## Phase shifts of a slow proton from its stopping power

**Student:** These stopping powers $S$ for slow protons in aluminium are made for the exercise, with independent standard errors $u_S$ = 1 eV/nm and error-free velocities. What can four numbers tell me about screening?

| $v$ (atomic units) | 0.10 | 0.15 | 0.20 | 0.25 |
|---|---|---|---|---|
| $S$ (eV/nm) | 14 | 19 | 27 | 32 |

**Lecturer:** Two scattering phase shifts, within a model. Use Hartree atomic units, where the unit of $S$ is 514 eV/nm. Replace the metal by an unpolarised electron gas at zero temperature with an assumed density parameter $r_s$ = 2.0. Then $k_F=(9\pi/4)^{1/3}/r_s$ = 0.960 and $n=k_F^3/3\pi^2$. The proton, of charge $Z=1$, moves uniformly along $z$, and we work to first order in $v/k_F$.

**Student:** A moving ion is a time-dependent problem. Why should static phase shifts do?

**Lecturer:** Take time-dependent density functional theory in the adiabatic local-density approximation. In the steady state the Kohn–Sham potential is static in the ion's frame, and the incoming Fermi sphere is shifted by $-\mathbf v$. An unshifted sphere exerts no net force, so to first order in $v$ we may use the spherical potential of the ion at rest, kept to all orders in $Z$.

The shift changes the occupations by $-vk_z\,\delta_{\rm D}(k^2/2-E_F)$, with $\delta_{\rm D}$ the Dirac function. Electrons of wave vector $\mathbf k$ deliver a force $k\sigma_{\rm tr}\mathbf k$ per unit density, where $\sigma_{\rm tr}=\int(1-\cos\theta)|f|^2d\Omega$ and $f$ is the scattering amplitude. The drag is therefore

$$S=v\int\frac{2\,d^3k}{(2\pi)^3}\,k_z^2\,k\,\sigma_{\rm tr}\,\delta_{\rm D}(k^2/2-E_F)=Qv,\qquad Q=nk_F\sigma_{\rm tr}(k_F).$$

Inserting $f=k_F^{-1}\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)$ and using the Legendre recurrence and orthogonality gives

$$Q=\frac{4\pi n}{k_F}\sum_{l\ge0}(l+1)\sin^2(\delta_l-\delta_{l+1}),$$

with the phase shifts taken at $E_F$, in radians.

**Student:** Then my four points amount to one slope.

**Lecturer:** Yes. Least squares gives $Q=\sum v_iS_i/\sum v_i^2$. This is linear in the $S_i$, so adding variances gives $u_Q=u_S/\sqrt{\sum v_i^2}$. The result is $Q$ = 0.254 ± 0.005, with $\chi^2$ = 2.4 for three degrees of freedom. Complete screening supplies a second equation, the Friedel sum rule

$$Z=\frac2\pi\sum_l(2l+1)\delta_l,$$

where each phase shift is continuous in energy and vanishes at infinite energy.

**Student:** Why not use linear response, with a potential $-Ze^{-\kappa r}/r$, and fit $\kappa$?

**Lecturer:** The sum rule leaves no freedom there. The Born amplitude at momentum transfer $q$ is $f=2Z/(q^2+\kappa^2)$. To that order $\sum_l(2l+1)\delta_l=k_Ff(q=0)=2Zk_F/\kappa^2$, which forces the Thomas–Fermi value $\kappa^2=4k_F/\pi$. With $1-\cos\theta=q^2/2k_F^2$ and $d\Omega=2\pi q\,dq/k_F^2$,

$$Q_{\rm B}=\frac{4Z^2}{3\pi}\int_0^{2k_F}\frac{q^3\,dq}{(q^2+\kappa^2)^2}=\frac{2Z^2}{3\pi}\left[\ln(1+\pi k_F)-\frac{\pi k_F}{1+\pi k_F}\right].$$

That is 0.136, which lies 22 standard errors below your slope.

**Student:** But two equations cannot fix infinitely many phase shifts.

**Lecturer:** So we assume $\delta_l=0$ for $l\ge2$. Write $x=\delta_1$. The sum rule gives $\delta_0=\pi/2-3x$, and since $4\pi n/k_F=4k_F^2/3\pi$, the friction formula becomes

$$G(x)\equiv\cos^24x+2\sin^2x=\frac{3\pi Q}{4k_F^2}.$$

The data put the right side at 0.651.

**Student:** $G$ is even in $x$. Your answer isn't unique.

**Lecturer:** The data cannot tell $x$ from $-x$. We add the premise $0\le\delta_1\le\delta_0$, meaning attraction that acts most strongly on the s wave. It confines $x$ to $[0,\pi/8]$. Now

$$G'(x)=-2\sin2x\,(8\cos2x\cos4x-1),$$

and the bracket decreases monotonically from 7 to $-1$ on that interval. Thus $G$ falls from 1 to a single minimum and then rises to $1-1/\sqrt2$. Your value lies between $1-1/\sqrt2$ and 1, so the interval contains one root: $\delta_1$ = 0.173, and hence $\delta_0$ = 1.050.

**Student:** With what errors?

**Lecturer:** The right side is proportional to $Qr_s^2$. Differentiating,

$$d\delta_1=\frac{G}{G'}\left(\frac{dQ}{Q}+2\frac{dr_s}{r_s}\right),\qquad d\delta_0=-3\,d\delta_1.$$

At the root $G'$ = −3.25. For fixed $r_s$, the first-order standard errors are $u_1=|G/G'|\,u_Q/Q$ = 0.0042 for $\delta_1$ and $3u_1$ = 0.0125 for $\delta_0$. The two errors are fully anticorrelated through the sum rule. Raising the assumed $r_s$ by 1% changes $\delta_1$ by -0.0040 and $\delta_0$ by 0.0120.

**Student:** Those error bars still take your truncation on trust.

**Lecturer:** Then test it with an assumed $\delta_2=y$ = 0.02. The sum rule now gives $\delta_0=\pi/2-3x-5y$, and we solve

$$\cos^2(4x+5y)+2\sin^2(x-y)+3\sin^2y=\frac{3\pi Q}{4k_F^2}.$$

The root moves to $\delta_1$ = 0.141, with $\delta_0$ = 1.048. The s-wave shift has changed by less than its standard error, the p-wave shift by more than five times its own. So the model's $\delta_0$ = 1.050 ± 0.012 survives this change, whereas $\delta_1$ = 0.173 ± 0.004 is conditional on the vanishing d-wave shift.

The plot below shows the left side of the friction equation for $0\le\delta_1\le\pi/8$, with $\delta_0$ fixed by the sum rule, both for $\delta_2=0$, where it is $G$, and for $\delta_2$ = 0.02. Each curve crosses once the level 0.651 that your slope sets at $r_s$ = 2.0. The small d-wave shift displaces the falling branch to the left and carries the crossing from $\delta_1$ = 0.173 to 0.141.

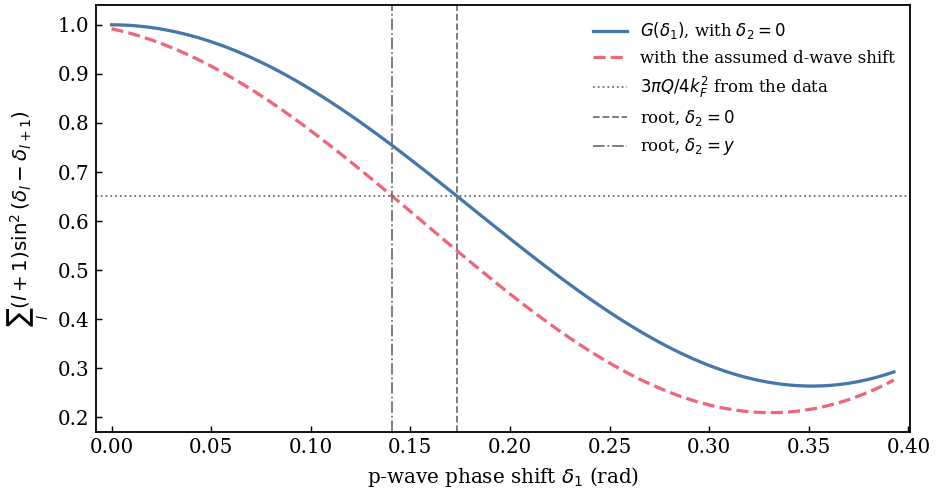

